APPARENT MODULUS OF A RESIST LINE WITH SOFTENED SIDEWALLS: A WRONG CALCULATION AND ITS REPAIR

The attempt in section 2 is wrong. It takes a modulus found by stretching or indenting a swollen resist line and uses it as the bending modulus. It concludes that a pair of lines survives drying, whereas the same model, treated correctly, collapses. Section 1 sets up the model and the collapse criterion that both calculations share.

1. THE MODEL AND THE COLLAPSE CRITERION

Two long, parallel ArF resist lines of width W and height H stand on a rigid substrate with a gap S between them. All three are dimensions after swelling. The coordinate x runs across the width from the mid-plane of a line, y runs along the line, and z runs upward from the substrate.

Swelling by the aqueous developer is represented by a skin of thickness d on each sidewall, with 2d ≤ W. The core has Young's modulus E_core and the skin has E_skin = r E_core, with 0 < r ≤ 1. The core takes up the fraction

   u = 1 − 2d/W

of the width. The local modulus E(x) is thus E_core for |x| < uW/2 and r E_core for uW/2 < |x| < W/2.

The results rest on four premises.

(a) Core and skin are bonded, isotropic and linearly elastic, with the same Poisson ratio ν. Their moduli stay constant during drying. There is no swelling stress and no skin on the top face.

(b) The strain along y is zero, and in bending and stretching the normal stress along x is taken as zero. Hooke's law then links vertical stress and strain by σ = E(x) ε/(1 − ν²).

(c) Each line is an Euler–Bernoulli cantilever clamped at its foot. Slopes are small, plane sections stay plane, and shear deformation is left out.

(d) Liquid of surface tension γ fills the gap to the top, and the outer walls are dry. The meniscus is a half cylinder spanning the gap at the top, which means zero contact angle with the wall tilt left out. Its Laplace pressure acts uniformly on the inner walls and is the sole load in the model.

Let w(z) be the deflection toward the gap. The rigidity D is defined by M = D w″, where M is the bending moment per unit length of line and primes denote derivatives in z. A uniform pressure p produces M = p(H − z)²/2. Integrating twice with w = w′ = 0 at the foot gives

   w(z) = p z²(6H² − 4Hz + z²)/(24D),   δ = w(H) = pH⁴/(8D).   (1)

Both lines lean inward, so the gap at the top is S − 2δ and the Young–Laplace law gives p = 2γ/(S − 2δ). Inserting this in (1) yields

   δ(S − 2δ) = ΛS²/8,   with Λ = 2γH⁴/(DS²).   (2)

The root that starts from zero at zero load is δ = (S/4)(1 − √(1 − Λ)). The left side of (2) cannot exceed S²/8, which it reaches at δ = S/4. For Λ > 1 there is therefore no equilibrium with an open gap, and this is what we call collapse. Setting Λ = 1 gives the critical height

   H_c = [DS²/(2γ)]^(1/4).   (3)

The example has W = 40 nm, H = 150 nm and S = 80 nm. We assume E_core = 3 GPa, ν = 0.3, d = 5 nm, r = 0.1 and γ = 0.07 N/m, so that u = 0.75. Every number below belongs to this model and its assumed parameters.

2. THE ATTEMPT (WRONG)

Step A. Find the modulus by a mechanical test. Stretch the line vertically by a uniform strain ε, with its ends free to slide sideways. By premise (b), the force per unit length is ε/(1 − ν²) times ∫E(x) dx, where this and all later integrals over x run across the full width. A homogeneous line gives the same force if its modulus is

   E_str = (1/W) ∫E(x) dx = E_core [r + (1 − r)u].   (4)

A flat, frictionless indenter covering the whole top face imposes the same uniform strain with the opposite sign, so it returns the same modulus. Both tests give E_str = 2.325 GPa.

Step B. Write down the rigidity of a homogeneous line of modulus E:

   D = EW³/[12(1 − ν²)].   (5)

Step C. Take the tested value as the modulus of the line and insert it in (5):

   D_wrong = E_str W³/[12(1 − ν²)].   (6, wrong)

This gives D_wrong = 1.36 × 10⁻¹⁴ N·m.

Step D. Apply the criterion. Equation (2) gives Λ = 0.813, which is below 1, and equation (3) gives H_c = 158 nm.

Wrong answer: the lines, 150 nm tall, each lean inward by 11.3 nm at the top and remain standing.

3. THE SYMPTOM

Test the formula on a case whose answer is known without it. Let r tend to zero. The skin then carries no stress, so the rigidity has to become that of the bare core, a homogeneous line of width W − 2d. Equation (5) gives

   D_bare = E_core (W − 2d)³/[12(1 − ν²)].

In the same limit E_str tends to E_core (W − 2d)/W, and equation (6) gives

   D_wrong → E_core (W − 2d)W²/[12(1 − ν²)].

The second expression exceeds the first by the factor 1/u², which is 1.78 for our geometry. According to the attempt, a core becomes stiffer when it is coated with a material that has no stiffness. If we hold the core width fixed and thicken this coating, the predicted rigidity grows as W² without bound. A layer that carries no stress contributes no moment, so equation (6) cannot be right.

The agreement between stretching and indentation in step A offers no protection against this error. Both tests impose a uniform strain, so they evaluate the same integral.

4. THE FAULTY LINE

The fault lies in step C, equation (6). Step A is correct for uniform strain, step B is correct for a homogeneous line, and step D is correct for whatever rigidity it is given.

Step C carries an average made for uniform strain over to a bent line, where the strain varies across the width. In bending, a fibre at distance x from the mid-plane has a strain proportional to x, and its force acts on a lever arm x. Its modulus therefore enters the moment with the weight x². Equation (6) amounts to the replacement

   ∫E(x) x² dx → [(1/W) ∫E(x) dx] · ∫x² dx,

which puts a product of averages in place of the average of a product. The two agree for a homogeneous line. In the swollen line the soft material lies where x² is largest, and they differ.

The skins occupy the fraction 1 − u of the width, here 25 %. Their share of ∫x² dx is 1 − u³, here 58 %. The attempt gives them the first weight where bending gives them the second.

5. THE MENDED DERIVATION

Take x as positive toward the gap and write κ = w″ for the curvature. Plane sections stay plane, so the vertical strain is linear across the width:

   ε(x) = ε₀ − κx.

The line carries no vertical force, so ∫σ dx = 0. Since E(x) is even in x, ∫E(x) x dx vanishes, and the force condition gives ε₀ = 0. The neutral plane is the mid-plane. The moment is then

   M = −∫σ x dx = [κ/(1 − ν²)] ∫E(x) x² dx,

and comparison with M = Dκ gives

   D = [1/(1 − ν²)] ∫E(x) x² dx.   (7)

To evaluate the integral, regard the section as a full-width slab of modulus r E_core plus an extra modulus (1 − r)E_core confined to the core. A centred slab of width b has ∫x² dx = b³/12, so

   D = E_core [rW³ + (1 − r)(W − 2d)³]/[12(1 − ν²)].   (8)

The apparent bending modulus E_eff is defined as the modulus that a homogeneous line of the same width W needs in order to have this rigidity. Equating (5) and (8) gives the result:

   E_eff/E_core = r + (1 − r)(1 − 2d/W)³.   (9)

It differs from the stretching modulus (4) in that the core fraction is cubed.

Equation (9) gives E_core when d = 0 or r = 1, and it gives E_skin when the skins meet at W = 2d. As r tends to zero, equation (8) becomes D_bare, so the symptom of section 3 is gone.

At fixed d and r, the derivative of E_eff/E_core with respect to W is 6(1 − r)du²/W², which is positive for r < 1 and W > 2d > 0. A fixed skin therefore makes narrower lines appear softer, down to the floor E_skin, although neither local modulus has changed.

6. THE SIZE OF THE ERROR

For the example, equation (9) gives E_eff = 1.44 GPa and equation (8) gives D = 8.43 × 10⁻¹⁵ N·m. The load parameter is Λ = 1.31, which is above 1, and the critical height is H_c = 140 nm.

Mended answer: the lines, 150 nm tall, have no equilibrium with an open gap and collapse.

The attempt overstates the rigidity by 62 % and the critical height by 13 %. For any height between 140 nm and 158 nm it predicts survival where the model collapses.

The error can also be expressed as a width. Hold H, S, d and r fixed and solve Λ = 1 for W. Equation (6) puts the narrowest standing line at 37.6 nm, whereas equation (8) puts it at 43.0 nm. The attempt allows lines that are too narrow by up to 5.4 nm.

The critical height of the attempt lies above the mended one at every width plotted, here for $S$ = 80 nm, $d$ = 5 nm, $r$ = 0.1 and the assumed $E_{\mathrm{core}}$, $\nu$ and $\gamma$. Each calculation predicts collapse above its own curve, and the curves cross the height of 150 nm at widths of 37.6 nm for the attempt and 43.0 nm for the mended result. The example, at $W$ = 40 nm, falls between the curves, where the attempt predicts survival and the model collapses.

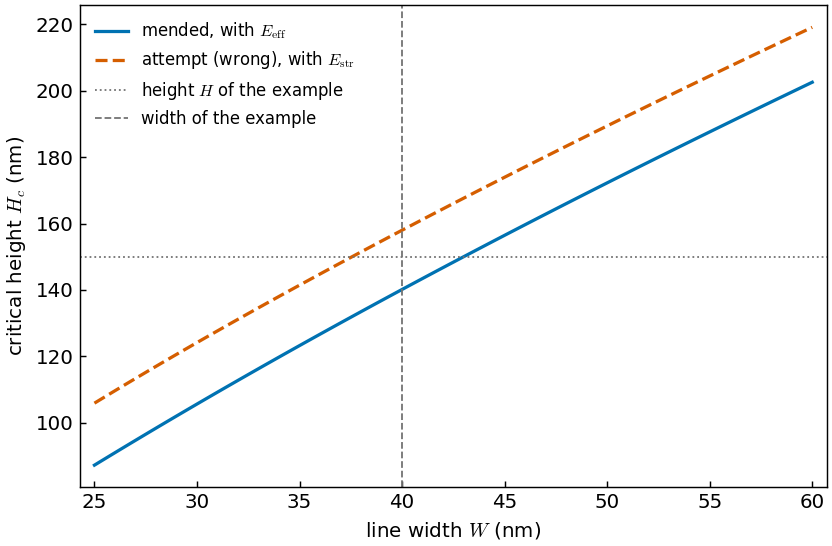

The sign of the error follows from subtracting (9) from (4):

   E_str − E_eff = E_core (1 − r)u(1 − u²).   (10)

This is positive for r < 1 and 0 < u < 1. With a soft skin and a remaining core, the stretching modulus therefore overstates the stability. The factor by which it overstates the rigidity is

   Q = E_str/E_eff = [r + (1 − r)u]/[r + (1 − r)u³].   (11)

By (3), the critical height is overstated by the factor Q^(1/4). Neither factor depends on γ, S, ν or E_core. With the assumed d and r held fixed, they vary with width as follows.

   W (nm)    E_str/E_core    E_eff/E_core    Q       Q^(1/4)
   80        0.887           0.703           1.26    1.06
   60        0.850           0.621           1.37    1.08
   40        0.775           0.480           1.62    1.13
   30        0.700           0.367           1.91    1.18
   20        0.550           0.212           2.59    1.27

Over these widths the error grows as the line narrows, and in the last row the rigidity is overstated by more than a factor of 2.

The loss of modulus relative to E_core is (1 − r)(1 − u) in stretching and (1 − r)(1 − u³) in bending. Their ratio is 1 + u + u², which tends to 3 as the skin becomes thin. In that limit a stretching test shows one third of the softening that the bent line has.

7. WHAT A TESTED MODULUS DETERMINES

A value of E_str does not by itself fix E_eff. Take a second line of the same width and core modulus, with an assumed skin thickness of 10 nm and with r = 0.55, chosen so that (4) gives the same E_str as before. Its E_eff/E_core is 0.606, against 0.480 for the first line. The two lines stretch alike and bend differently.

Indenting the sidewall gives yet another average. Let a flat punch compress the section across its width against a rigid backing, with the strains along y and z held at zero. The three layers now carry the same stress, and their changes of thickness add. The confined stiffness of each layer is its Young's modulus times (1 − ν)/[(1 + ν)(1 − 2ν)], a common factor that cancels in the comparison with a homogeneous line. The apparent modulus is

   E_side = W/∫[1/E(x)] dx = E_core/[u + (1 − u)/r].   (12)

For the first line E_side/E_core is 0.308, below its bending value. For the second it is 0.710, above its bending value. Using this indentation modulus for bending can thus err in either direction.

A stretching modulus can be converted once E_core and r < 1 are known. Solving (4) for u and inserting the result in (9) gives

   E_eff/E_core = r + (E_str/E_core − r)³/(1 − r)².   (13)

For the example this returns E_eff = 1.44 GPa, which is the modulus to insert in (5) before applying the collapse criterion (3).